# The signal-to-noise ceiling set by photoresponse non-uniformity

**Student:** A pixel that collects $N$ electrons has shot noise $\sqrt N$. More light therefore raises the signal-to-noise ratio as $\sqrt N$, and I see no ceiling.

**Lecturer:** For one pixel read repeatedly, with shot noise as the only noise, that follows. Now illuminate a whole array uniformly and take one frame. The pixels respond differently to the same light, so their values scatter even where the photon statistics contribute nothing. I define the single-frame ratio for that situation:

$$\mathrm{SNR}=\frac{\text{mean of } X}{\text{standard deviation of } X},$$

where $X$ is the output, in electrons, of a pixel picked at random from the array. Averages run over the choice of pixel, the photon arrivals and the readout.

**Student:** And the symbols?

**Lecturer:** $N$ is the mean signal over the array. $s$ is the read noise, a standard deviation in electrons. $P$ is the standard deviation of the pixel response divided by its mean. Dark offsets are subtracted, dark current is set to zero, and the response is linear. The claim is

$$\mathrm{SNR}(N)=\frac{N}{\sqrt{s^2+N+P^2N^2}},$$

with the limit $1/P$ at large $N$, and with fixed pattern exceeding shot noise for $N>1/P^2$.

## First derivation: splitting the deviation

**Student:** You are adding three variances. Why may you, when the shot noise itself depends on the pixel's response?

**Lecturer:** Let us check that. Write $g$ for the relative response of the chosen pixel, so that $\langle g\rangle=1$ and $\langle (g-1)^2\rangle=P^2$. At fixed $g$ the mean output is $Ng$. Split the deviation from the array mean:

$$X-N=\underbrace{(X-Ng)}_{\text{temporal}}+\underbrace{N(g-1)}_{\text{fixed pattern}}.$$

Square it and average at fixed $g$ first. The cross term is $2N(g-1)$ times the average of $X-Ng$, which is zero at fixed $g$. So the cross term vanishes for each pixel, although the size of the temporal noise depends on $g$.

**Student:** But the temporal term still contains $g$.

**Lecturer:** It does. At fixed $g$ the electron number is Poisson distributed with variance $Ng$, and independent read noise adds $s^2$. Averaging over pixels gives

$$\langle (X-Ng)^2\rangle=\langle Ng+s^2\rangle=N+s^2 .$$

The fixed-pattern term gives $N^2\langle(g-1)^2\rangle=P^2N^2$. Hence

$$\operatorname{Var}X=s^2+N+P^2N^2,$$

and dividing $N$ by the square root gives the claimed ratio.

**Student:** Could the ratio overshoot $1/P$ and then come back down to it?

**Lecturer:** Differentiate its square:

$$\frac{d}{dN}\,\frac{N^2}{s^2+N+P^2N^2}=\frac{N^2+2Ns^2}{(s^2+N+P^2N^2)^2}>0 .$$

The ratio rises throughout. Dividing numerator and denominator by $N$ gives

$$\mathrm{SNR}=\frac{1}{\sqrt{P^2+1/N+s^2/N^2}}\;\longrightarrow\;\frac1P\qquad(N\to\infty),$$

so it approaches $1/P$ from below. The crossover compares two variances: $P^2N^2>N$ is equivalent to $N>1/P^2$.

## Second derivation: counting photon pairs

**Student:** You put in the Poisson variance of the electrons by hand. Can you get the result without it?

**Lecturer:** Yes, by counting pairs of photons. Let $M$ photons reach the chosen pixel, with $M$ Poisson distributed with mean $\mu$, the same for every pixel. Each photon independently yields one electron with probability $\eta$, or none. Across the array $\eta$ has mean $\bar\eta$ and standard deviation $P\bar\eta$, and it is independent of $M$. The electron number $n$ then has mean

$$\langle n\rangle=\mu\bar\eta=N .$$

Next count ordered pairs of distinct electrons, $n(n-1)$. Each comes from an ordered pair of distinct photons, and the mean number of those is

$$\langle M(M-1)\rangle=\sum_{m=2}^{\infty}m(m-1)\frac{e^{-\mu}\mu^m}{m!}=\mu^2 .$$

**Student:** Then the mean number of electron pairs is $\mu^2\bar\eta^2=N^2$, and $P$ has dropped out.

**Lecturer:** That step would treat the two photons as if they met separately chosen pixels. They hit the same pixel, so both convert with probability $\eta^2$, and the average over the array is

$$\langle\eta^2\rangle=\bar\eta^2+P^2\bar\eta^2=\bar\eta^2(1+P^2).$$

Therefore

$$\langle n(n-1)\rangle=\mu^2\bar\eta^2(1+P^2)=N^2(1+P^2).$$

The variance follows from $n^2=n(n-1)+n$:

$$\operatorname{Var}n=N^2(1+P^2)+N-N^2=N+P^2N^2 .$$

Independent read noise of zero mean adds $s^2$, and the ratio is the same as before.

**Student:** Where does the ceiling appear in this picture?

**Lecturer:** In the relative excess of pairs,

$$\frac{\langle n(n-1)\rangle}{N^2}-1=P^2,$$

which does not depend on $N$. The squared relative noise is this constant plus two terms that fall with $N$:

$$\frac{1}{\mathrm{SNR}^2}=P^2+\frac1N+\frac{s^2}{N^2}.$$

More light removes the last two terms and leaves $P^2$, so the limit of the ratio is $1/P$. The constant exceeds the shot term $1/N$ when $N>1/P^2$.

## A machine-vision pixel

**Student:** Take a full well of 30000 electrons and $P$ equal to 0.5 percent. Then my camera delivers a ratio of 200.

**Lecturer:** That is the limit of the formula, and the full well stops you before it. I assume a read noise of 5 electrons and use the linear formula for mean signals up to the full well:

| Mean signal (electrons) | Shot noise (electrons) | Fixed pattern (electrons) | SNR |
|---:|---:|---:|---:|
| 1000 | 31.6 | 5 | 30.9 |
| 10000 | 100 | 50 | 89.4 |
| 30000 | 173 | 150 | 131 |

At full well the model reaches 65.4 percent of the ceiling.

**Student:** Surely fixed pattern dominates by then?

**Lecturer:** The crossover lies at $1/P^2$, which is 40000 electrons, above the full well. Shot noise therefore remains the larger of the two over the whole range of this pixel. For a full well $N_\mathrm{fw}$, the crossover falls inside the range when $P>1/\sqrt{N_\mathrm{fw}}$, here 0.577 percent.

**Student:** And if I did reach the crossover, I would be at the ceiling.

**Lecturer:** Put $N=1/P^2$ into the squared relative noise. It becomes $2P^2+s^2P^4$, so the ratio is at most $1/(\sqrt2\,P)$, or 141 here. The crossover marks equal contributions, and the ceiling is the limit beyond it.

How close to the ceiling does the full well let this pixel come? The plot shows the single-frame ratio against the mean signal for $P$ equal to 0.5 percent and a read noise of 5 electrons, with the linear formula continued beyond the full well, and $\sqrt N$ for shot noise alone. At the full well the ratio already lies clearly below $\sqrt N$ but is still rising, and it nears $1/P$ only at signals this pixel cannot hold.

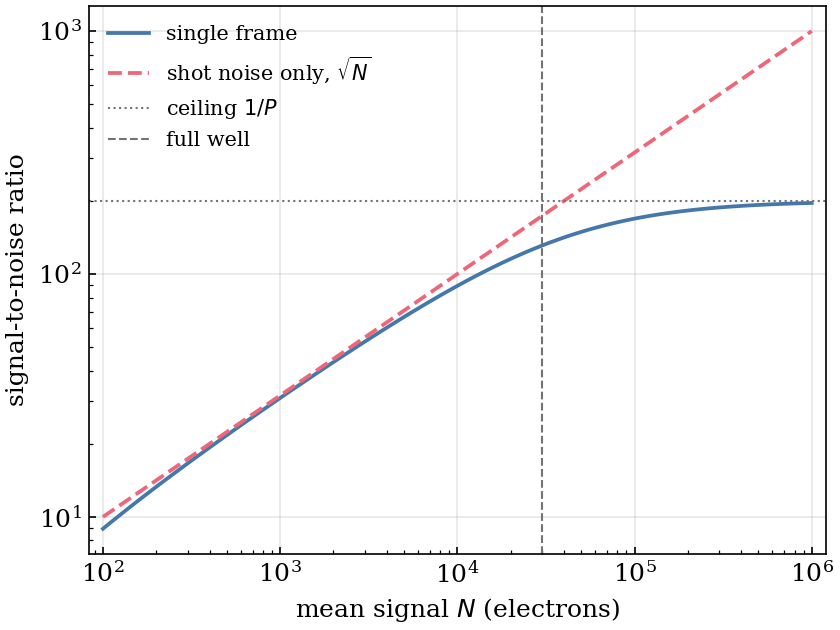

**Student:** Then I shall average frames and beat the ceiling.

**Lecturer:** Average $K$ frames of the same scene, with temporal deviations independent from frame to frame. The term $N(g-1)$ is identical in each frame, so averaging leaves it unchanged, while the temporal variance is divided by $K$:

$$\mathrm{SNR}_K=\frac{N}{\sqrt{(s^2+N)/K+P^2N^2}}<\frac1P .$$

With 16 frames at full well the model gives 192. Averaging such frames brings you closer to $1/P$ and cannot take you past it. One way to pass it is to divide each pixel's output by its known $g$.

**Student:** Does that division remove the ceiling completely?

**Lecturer:** If $g$ is known without error, yes. The corrected output $X/g$ has mean $N$ for every pixel, so the fixed-pattern term is zero. If the correction leaves a relative spread $P'$ in the mean outputs, the same splitting gives a fixed-pattern variance $P'^2N^2$, and the ceiling becomes $1/P'$.

## What each route assumes

**Student:** Which premises do the two derivations share?

**Lecturer:** Uniform illumination, linear response without clipping, subtracted offsets, no dark current, and read noise of zero mean and variance $s^2$ that is independent of the signal. Neither needs a particular shape for the distribution of responses; its mean and variance suffice.

**Student:** And where do they differ?

**Lecturer:** The first route assumes that, at fixed $g$, the electron number has mean $Ng$ and variance $Ng$. It does not ask how the electrons arise or why $g$ varies.

The second route assumes a mechanism: Poisson photon numbers with the same mean at each pixel, independent conversion of each photon into at most one electron, and non-uniformity that resides in the conversion probability $\eta$. In return, the shot term $N$ comes out of the pair count instead of being put in as an electron variance.